## Critical radius and barrier of a written cylindrical domain

A ferroelectric film of thickness $d$ lies between two electrodes held at a fixed voltage $V$. Its polarisation is $-P$ along the film normal $z$, except in a circular cylinder of radius $r$ that runs from one electrode to the other, where it is $+P$. The field $E=V/d>0$ points along $+z$ and so favours the cylinder. The task is to find which radii grow, which shrink, and what energy separates the two.

### Premises

1. The film is uniaxial: the spontaneous polarisation is $+P$ or $-P$ along $z$, with $P>0$ independent of the field. At zero field the two states have equal energy density $f_0$.
2. The rest of the dielectric response along $z$ is linear, with the same permittivity $\varepsilon_b$ in both states.
3. The electrodes are ideal conductors in direct contact with the film, and the film is so wide that the domain does not reach its edge.
4. The domain wall is a sharp surface parallel to $z$. Its energy per area $\sigma>0$ depends neither on its orientation about $z$, nor on its curvature, nor on the field.
5. There is no pinning: $\sigma$ is the same everywhere in the film, and any non-zero driving pressure moves the wall.
6. The energy has no elastic or other contribution beyond the bulk, field and wall terms above.

### The field inside the film

Try the uniform field $E\hat{\mathbf z}$ in both regions. It gives the electrodes their prescribed potential difference, and its component tangential to the wall is continuous. The displacement is

$$
D_\pm=\varepsilon_b E\pm P ,
$$

where the upper sign belongs to the cylinder. In each region $D$ is uniform, so its divergence vanishes. At the wall $D$ jumps, but it is parallel to the wall, so its normal component is zero on both sides and no bound charge arises there. The uniform field thus meets all conditions of the electrostatic problem, whose solution is unique. Hence $E=V/d$ for every $r$: under these premises the domain creates no stray field.

### Energy gained in the volume

At fixed voltage the source exchanges charge with the electrodes. The potential that decreases in a spontaneous change at fixed temperature is therefore $G=F-VQ$, where $F$ is the free energy of the film and $Q$ the charge on the positive electrode. The charge per area there is $D$, so $VQ$ contributes $ED$ per volume of film. The density of $G$ is

$$
g_\pm=f_0+\frac{(D_\pm\mp P)^2}{2\varepsilon_b}-ED_\pm .
$$

Inserting $D_\pm=\varepsilon_bE\pm P$ gives

$$
g_\pm=f_0+\tfrac12\varepsilon_bE^2-\varepsilon_bE^2\mp PE
=f_0-\tfrac12\varepsilon_bE^2\mp PE .
$$

The terms common to both states cancel in the difference:

$$
g_+-g_-=-2PE .
$$

The factor 2 arises because the polarisation changes from $-P$ to $+P$, by $2P$ in all.

### Energy of the cylinder

The cylinder has volume $\pi r^2d$ and wall area $2\pi rd$. Its top and bottom lie on the electrodes and carry no domain wall. Measured from the film without a domain, the energy is

$$
\Delta G(r)=2\pi rd\,\sigma-2PE\,\pi r^2d .
$$

The wall term is linear in $r$ and the volume term quadratic. With

$$
r_c=\frac{\sigma}{2PE},
$$

one may replace $\sigma$ by $2PEr_c$ and complete the square:

$$
\Delta G(r)=2\pi PEd\,(2r_cr-r^2)
=2\pi PEd\left[r_c^2-(r-r_c)^2\right].
$$

This is an inverted parabola in $r$. Its maximum lies at $r=r_c$, and the height of the maximum is

$$
\Delta G^*=2\pi PEd\,r_c^2=\frac{\pi\sigma^2d}{2PE}=\pi\sigma r_cd .
$$

The last form shows that the barrier is half the wall energy $2\pi r_cd\,\sigma$ of the critical cylinder. The volume term has paid for the other half.

### Shrinking and growing

The outward pressure on the wall is the energy released per volume swept. When $r$ increases by $\mathrm dr$, the wall sweeps the volume $2\pi rd\,\mathrm dr$, so

$$
p(r)=-\frac{1}{2\pi rd}\frac{\mathrm d\,\Delta G}{\mathrm dr}
=2PE-\frac{\sigma}{r}=2PE\left(1-\frac{r_c}{r}\right).
$$

Let the wall motion be overdamped, with $\mathrm dr/\mathrm dt=Mp$ and a constant mobility $M>0$. Two cases follow.

- **$r<r_c$.** The pressure is negative and the radius falls. As it falls, $r_c/r$ rises and the inward speed increases. The domain therefore vanishes in a finite time, at most its initial radius divided by its initial speed.
- **$r>r_c$.** The pressure is positive and the radius rises. As it rises, $r_c/r$ falls and the outward speed increases towards $2PEM$.

At $r=r_c$ the pressure is zero, but the equilibrium is unstable, since $\mathrm d^2\Delta G/\mathrm dr^2=-4\pi PEd<0$.

Growth does not require $\Delta G<0$. The energy returns to zero at $r=2r_c$, so a cylinder with $r_c<r<2r_c$ grows although its energy is still above that of the film without a domain.

### Why no other cross-section lowers the barrier

Let the reversed region still run straight through the film, but let its cross-section have any shape, with area $A$ and perimeter $L$. Its energy is $\sigma dL-2PEdA$. The isoperimetric inequality states $L\ge2\sqrt{\pi A}$, with equality for the circle. Hence

$$
\sigma dL-2PEdA\;\ge\;2\sigma d\sqrt{\pi A}-2PEdA .
$$

The right-hand side is $\Delta G(r)$ at $r=\sqrt{A/\pi}$. A path on which $A$ changes continuously from zero to a value above $\pi r_c^2$ must pass $A=\pi r_c^2$, where its energy is at least $\Delta G^*$. The growing circle never exceeds $\Delta G^*$. Among straight-walled domains, $\Delta G^*$ is thus the lowest barrier.

### Consequences for a stored domain

With $E=V/d$ the results become

$$
r_c=\frac{\sigma d}{2PV},\qquad
\Delta G^*=\frac{\pi\sigma^2d^2}{2PV}.
$$

At fixed voltage the critical radius is proportional to the thickness and the barrier to its square.

A domain written with radius $r_0>r_c$ must climb back to the maximum before it can collapse. The barrier against this is

$$
\Delta G^*-\Delta G(r_0)=2\pi PEd\,(r_0-r_c)^2 .
$$

The wall of a domain of radius $r_0$ feels no inward pressure if $r_0\ge r_c$, that is, if the voltage is at least

$$
V_h=\frac{\sigma d}{2Pr_0}.
$$

Above $V_h$ the domain grows, and below it the domain shrinks. At $V=0$ the energy is $2\pi rd\,\sigma$, which rises with $r$ throughout, so a cylinder of any radius collapses. Without pinning, then, no constant voltage gives a written cylinder a stable radius.

### Numerical illustration: a film for domain storage

For a LiTaO$_3$ storage film, take a model uniaxial film with an assumed polarisation $P=$ 0.5 C/m² and an assumed wall energy $\sigma=$ 0.03 J/m². The results below belong to this model and are not measured properties of LiTaO$_3$. The film is 50 nm thick, the voltage is 0.2 V, the temperature is 300 K, and a writing pulse has left a through-thickness cylinder of radius $r_0=$ 20 nm.

The field is $E=V/d=$ 4.00 × 10⁶ V/m, and the formulas give:

| Quantity | Expression | Value |
|---|---|---|
| Critical radius | $\sigma/(2PE)$ | 7.50 nm |
| Barrier to growth from zero radius | $\pi\sigma^2d/(2PE)$ | 221 eV |
| The same barrier in units of $k_BT$ | $\Delta G^*/(k_BT)$ | 8530 |
| Energy of the written domain | $\Delta G(r_0)$ | −392 eV |
| Barrier against collapse | $2\pi PEd(r_0-r_c)^2$ | 613 eV |
| Voltage at which $r_c=r_0$ | $\sigma d/(2Pr_0)$ | 0.0750 V |

The written radius exceeds $2r_c$, so the domain grows at the applied voltage and its energy is already below that of the film without a domain. If the voltage drops below 0.0750 V while the radius is still 20 nm, the wall pressure changes sign and the domain starts to shrink.

This reversal occurs when the maximum of $\Delta G(r)$ reaches the written radius, as the plot of $\Delta G(r)$ at three voltages shows for $d=$ 50 nm, $P=$ 0.5 C/m² and $\sigma=$ 0.03 J/m². At 0.2 V the radius $r_0$ lies on the falling side of the maximum, at $V_h$ it lies exactly at the maximum, and at zero voltage the energy rises throughout.

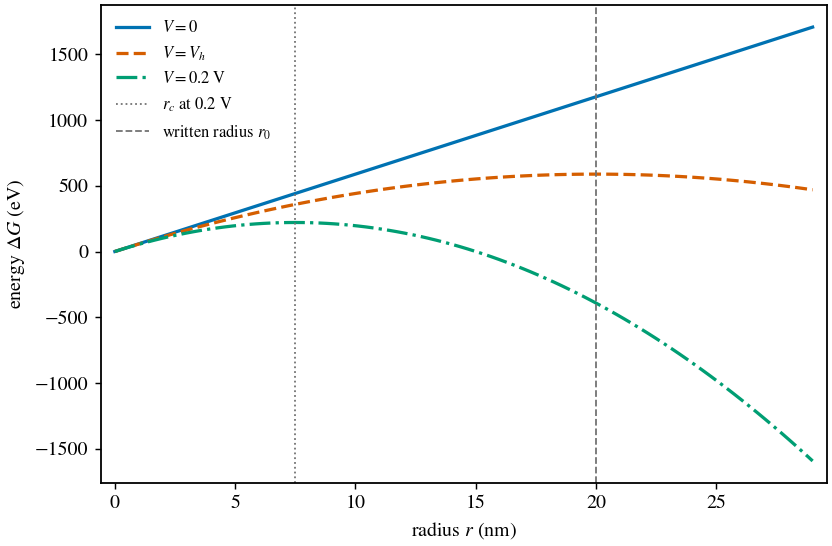

